# Vacancy concentration installed by rapid thermal annealing

**Result to be derived.** A silicon wafer equilibrates with its surfaces at temperature $T_a$ and is then cooled without loss of point defects to sinks. If $C_V^*(T_a)>C_I^*(T_a)$ and the residual interstitial density is negligible, the bulk keeps

$$C_V = C_V^*(T_a)-C_I^*(T_a).$$

## 1. Conventions and premises

- $C_V$, $C_I$: numbers of vacancies and self-interstitials per fixed reference volume of lattice. Thermal contraction therefore does not change them.
- A star marks equilibrium with the surfaces. $T$ is absolute temperature.
- The wafer occupies $0<x<d$. Temperature is uniform across it, and concentrations depend on $x$ and time $t$.
- $D_V$, $D_I$: diffusivities, with $D_I\ge D_V>0$.
- The quantity to follow is the difference
$$\Delta = C_V-C_I .$$

Premises:

1. **Dilute defects.** Vacancies and interstitials form ideal dilute solutions.
2. **One reaction.** In the interior the sole reaction is $V+I\rightleftharpoons 0$, where 0 is an atom on its lattice site. Clusters, traps and dislocations are absent.
3. **Ideal surfaces.** During the hold both surfaces keep $C_V=C_V^*(T_a)$ and $C_I=C_I^*(T_a)$.
4. **Fast recombination.** The reaction is in local equilibrium during the hold and during cooling down to a freezing temperature $T_f$. Below $T_f$ the concentrations stay fixed.
5. **Lossless cooling.** At the depth considered, diffusion does not change $\Delta$ during cooling.

## 2. Equilibrium with the surfaces, and mass action

Measure chemical potentials relative to an atom on a lattice site. By premise 1,

$$\mu_V=g_V+k_BT\ln\frac{C_V}{N_V},\qquad \mu_I=g_I+k_BT\ln\frac{C_I}{N_I},$$

where $g_V,g_I$ are formation free energies and $N_V,N_I$ are the densities of available sites.

A surface can create or absorb each defect separately. Equilibrium with it requires $\mu_V=0$ and $\mu_I=0$, so

$$C_V^*=N_Ve^{-g_V/k_BT},\qquad C_I^*=N_Ie^{-g_I/k_BT}.$$

Substitution back gives

$$\mu_V=k_BT\ln\frac{C_V}{C_V^*},\qquad \mu_I=k_BT\ln\frac{C_I}{C_I^*}.$$

The interior reaction removes one vacancy and one interstitial together. Its equilibrium requires the weaker condition $\mu_V+\mu_I=0$, that is

$$C_VC_I=K(T),\qquad K(T)=C_V^*(T)\,C_I^*(T).$$

Mass action fixes the product. The surfaces fix both factors.

Let $g_V=H_V-TS_V$ and $g_I=H_I-TS_I$, with constant enthalpies and entropies. With $H_F=H_V+H_I$,

$$\frac{d\ln K}{dT}=\frac{H_F}{k_BT^2},$$

and integration from $T_a$ to $T_f$ gives

$$K(T_f)=K(T_a)\exp\!\left[-\frac{H_F}{k_B}\left(\frac1{T_f}-\frac1{T_a}\right)\right].$$

For $H_F>0$ and $T_f<T_a$ the exponent is negative: cooling lowers $K$.

## 3. What recombination conserves

Let $R$ be the net recombination rate per volume, and $J_V,J_I$ the fluxes along $x$. Each event removes one defect of each kind:

$$\frac{\partial C_V}{\partial t}=-\frac{\partial J_V}{\partial x}-R,\qquad
\frac{\partial C_I}{\partial t}=-\frac{\partial J_I}{\partial x}-R .$$

Subtract:

$$\frac{\partial\Delta}{\partial t}=-\frac{\partial}{\partial x}(J_V-J_I).$$

$R$ cancels whatever its size, sign or temperature dependence. Neither recombination nor thermal pair generation changes $\Delta$; transport does.

## 4. The hold: how $\Delta$ reaches its surface value

### Concentrations as functions of $\Delta$

Let $S=C_V+C_I$. Since $(S/2)^2=(\Delta/2)^2+C_VC_I$, mass action gives

$$S=2\sqrt{(\Delta/2)^2+K},\qquad C_V=\frac{S+\Delta}{2},\qquad C_I=\frac{S-\Delta}{2}.$$

The positive root is required because $S$ is a sum of concentrations. At constant $T$, $dS/d\Delta=\Delta/S$, hence

$$\frac{dC_V}{d\Delta}=\frac{C_V}{S},\qquad \frac{dC_I}{d\Delta}=-\frac{C_I}{S}.$$

### Diffusion equation for $\Delta$

Insert Fick's law, $J_V=-D_V\,\partial C_V/\partial x$ and $J_I=-D_I\,\partial C_I/\partial x$:

$$J_V-J_I=-D_{\rm eff}\frac{\partial\Delta}{\partial x},\qquad
D_{\rm eff}=\frac{D_VC_V+D_IC_I}{C_V+C_I}.$$

The two terms add: a gradient that drives vacancies inward drives interstitials outward, and both motions raise $\Delta$ inside. Thus

$$\frac{\partial\Delta}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial\Delta}{\partial x}\right),\qquad
\Delta=\Delta_a\ \text{at}\ x=0,d,$$

with $\Delta_a=C_V^*(T_a)-C_I^*(T_a)$.

### Bound on the remaining deficit

Set $t=0$ when the wafer reaches $T_a$, and let $\Delta=\Delta_0\le\Delta_a$ uniformly in the interior at that moment. The maximum principle for this parabolic equation gives $\Delta_0\le\Delta\le\Delta_a$ at later times.

Rewrite the diffusivity as

$$D_{\rm eff}=\frac{D_V+D_I}{2}-\frac{D_I-D_V}{2}\,\frac{\Delta}{S},\qquad
\frac{d}{d\Delta}\frac{\Delta}{S}=\frac{S^2-\Delta^2}{S^3}>0 .$$

So $D_{\rm eff}$ does not increase with $\Delta$, and its lower bound during the hold is its value at $\Delta_a$:

$$D_{\rm eff}\ge D_a=\frac{D_VC_V^*+D_IC_I^*}{C_V^*+C_I^*}\quad\text{at }T_a.$$

Let $u=\Delta_a-\Delta$, which vanishes at both surfaces. Multiply its diffusion equation by $2u$ and integrate by parts:

$$\frac{d}{dt}\int_0^d u^2dx=-2\int_0^d D_{\rm eff}\left(\frac{\partial u}{\partial x}\right)^2dx
\le-\frac{2\pi^2D_a}{d^2}\int_0^d u^2dx .$$

The last step uses the lower bound on $D_{\rm eff}$ and the Poincaré inequality $\int (\partial u/\partial x)^2dx\ge(\pi/d)^2\int u^2dx$ for functions that vanish at both ends. Integration over time and a square root yield

$$u_{\rm rms}(t)\le(\Delta_a-\Delta_0)\,e^{-t/\tau},\qquad \tau=\frac{d^2}{\pi^2D_a}.$$

For $t\gg\tau$ the wafer has $\Delta=\Delta_a$ in this root-mean-square sense. Mass action then gives $C_V=C_V^*(T_a)$ and $C_I=C_I^*(T_a)$, because $\Delta$ and $K$ together determine both concentrations.

## 5. The recombination time

For diffusion-limited capture at radius $r_c$ without a barrier, the steady Smoluchowski rate law is

$$R=k_r(C_VC_I-K),\qquad k_r=4\pi r_c(D_V+D_I).$$

Displace both concentrations from mass action by the same small $\delta$, which leaves $\Delta$ unchanged. Then

$$\frac{d\delta}{dt}=-k_r\left[(C_V+\delta)(C_I+\delta)-C_VC_I\right]\simeq-k_r(C_V+C_I)\,\delta$$

to first order. The recombination time near the hold concentrations $C_V^*(T_a)$ and $C_I^*(T_a)$ is therefore

$$\tau_r=\frac{1}{k_r(C_V^*+C_I^*)}.$$

 

## 6. Cooling

By premise 5 the transport term in Section 3 contributes nothing at the chosen depth, so $\Delta=\Delta_a$ throughout cooling. Mass action holds down to $T_f$. Write $K_f=K(T_f)$. The final concentrations obey

$$C_V-C_I=\Delta_a,\qquad C_VC_I=K_f .$$

Eliminate $C_I$:

$$C_V^2-\Delta_aC_V-K_f=0 .$$

The product of the two roots is $-K_f<0$, so one root is positive, and it is the physical one:

$$C_V=\frac{\Delta_a}{2}+\sqrt{\left(\frac{\Delta_a}{2}\right)^2+K_f},\qquad C_I=\frac{K_f}{C_V}.$$

### Vacancy-rich case

Let $\Delta_a>0$. Since $C_V=\Delta_a+C_I$, we have $C_V>\Delta_a$, and therefore

$$0<C_V-\Delta_a=C_I<\frac{K_f}{\Delta_a}.$$

The relative error of replacing $C_V$ by $\Delta_a$ is below $K_f/\Delta_a^2$. When $K_f\ll\Delta_a^2$,

$$\boxed{C_V=C_V^*(T_a)-C_I^*(T_a)}$$

The surviving fraction of the vacancies present at $T_a$ is $1-C_I^*(T_a)/C_V^*(T_a)$. The rest recombined, one for each interstitial lost.

### Other signs

- $\Delta_a<0$: exchange the roles of $V$ and $I$. For $K_f\ll\Delta_a^2$ the wafer keeps interstitials, $C_I=|\Delta_a|$.
- $\Delta_a=0$: $C_V=C_I=\sqrt{K_f}$.

## 7. Check by kinetics

Switch pair generation off ($K=0$) at $t=0$, keep $k_r$ constant, and start from the hold concentrations with $\Delta_a>0$:

$$\frac{dC_I}{dt}=-k_rC_I(C_I+\Delta_a).$$

Separate variables and use

$$\frac{1}{C_I(C_I+\Delta_a)}=\frac1{\Delta_a}\left(\frac1{C_I}-\frac1{C_I+\Delta_a}\right).$$

Integration gives $C_I/(C_I+\Delta_a)=q$, with

$$q=\frac{C_I^*(T_a)}{C_V^*(T_a)}\,e^{-k_r\Delta_at},\qquad
C_I=\frac{\Delta_a\,q}{1-q},\qquad C_V=\frac{\Delta_a}{1-q}.$$

As $t\to\infty$, $q\to0$: interstitials vanish and $C_V\to\Delta_a$. The rate constant sets the duration, not the end point.

## 8. Sensitivity to the inputs

Differentiate $\Delta_a=C_V^*-C_I^*$ at $T_a$:

$$\frac{d\Delta_a}{\Delta_a}=\frac{C_V^*}{\Delta_a}\frac{dC_V^*}{C_V^*}-\frac{C_I^*}{\Delta_a}\frac{dC_I^*}{C_I^*}.$$

For $\Delta_a>0$ the first coefficient exceeds 1. At fixed $C_I^*$, a small relative error in $C_V^*$ is amplified in $\Delta_a$.

## 9. Numerical illustration

A model wafer is held at 1300 °C (1573 K) for 10 s and then cooled rapidly, with the premises of fast recombination and lossless cooling imposed. All parameters in this table are assumed:

| Assumed parameter | Value |
|---|---|
| $C_V^*(T_a)$ | 10¹⁴ cm⁻³ |
| $C_I^*(T_a)$ | 7 × 10¹³ cm⁻³ |
| $D_V(T_a)$ | 5 × 10⁻⁵ cm²/s |
| $D_I(T_a)$ | 5 × 10⁻⁴ cm²/s |
| Thickness $d$ | 0.7 mm |
| Capture radius $r_c$ | 0.5 nm |
| Pair formation enthalpy $H_F$ | 8 eV |
| Freezing temperature $T_f$ | 1000 °C |

The initial difference is assumed to be $\Delta_0=0$.

**Hold.** $D_a$ = 2.35 × 10⁻⁴ cm²/s, so $\tau$ = 2.11 s. After the hold the root-mean-square deficit of $\Delta$ is at most 0.87 % of $\Delta_a$. The recombination time is $\tau_r$ = 1.70 × 10⁻⁵ s, which satisfies $\tau_r\ll\tau$. The calculation below takes the equilibrated value $\Delta=\Delta_a$.

**Difference.**

$\Delta_a$ = 10¹⁴ cm⁻³ − 7 × 10¹³ cm⁻³ = 3.00 × 10¹³ cm⁻³.

**Residual interstitials.** $K_f$ = 6.40 × 10²¹ cm⁻⁶ gives $C_I$ = 2.13 × 10⁸ cm⁻³, which is 7.1 × 10⁻⁶ of $\Delta_a$. It is negligible at the three figures printed.

The full mass-action result for $C_V$ is compared with the approximation $C_V=\Delta_a$ for different freezing temperatures $T_f$, with $C_I$ shown alongside. The hold at 1300 °C, its concentrations $C_V^*$ = 10¹⁴ cm⁻³ and $C_I^*$ = 7 × 10¹³ cm⁻³, and $H_F$ = 8 eV are fixed. The lower $T_f$ is, the further both concentrations have fallen, always by equal amounts, and $C_V$ levels off at $\Delta_a$ as $C_I$ approaches zero.

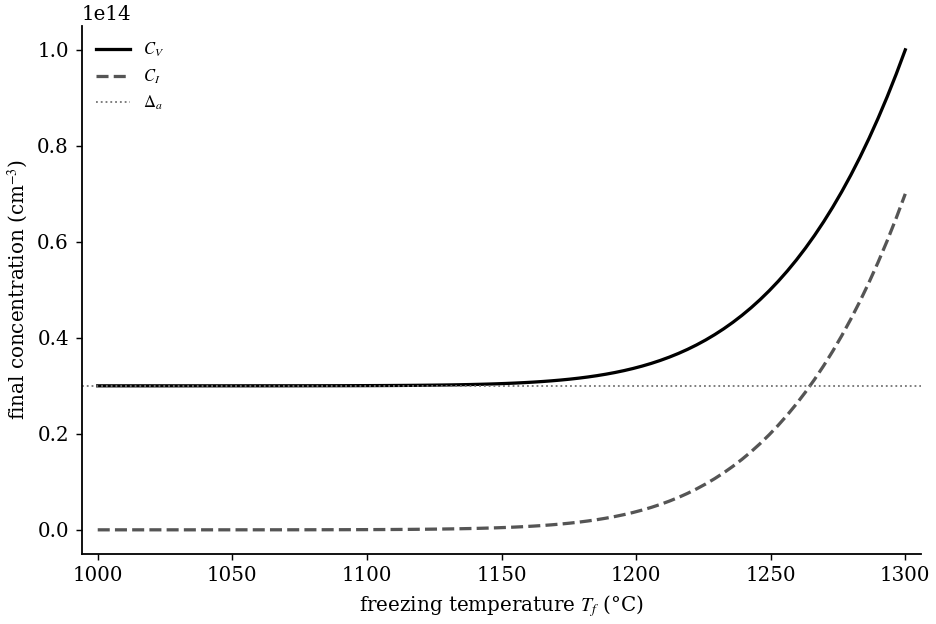

**Sensitivity.** A small relative change in $C_V^*$ at fixed $C_I^*$ changes $\Delta_a$ by 3.3 times that relative amount.

**Installed concentration.** The model wafer keeps

**$C_V$ = 3.00 × 10¹³ cm⁻³**,

which is 30 % of the vacancies present during the hold.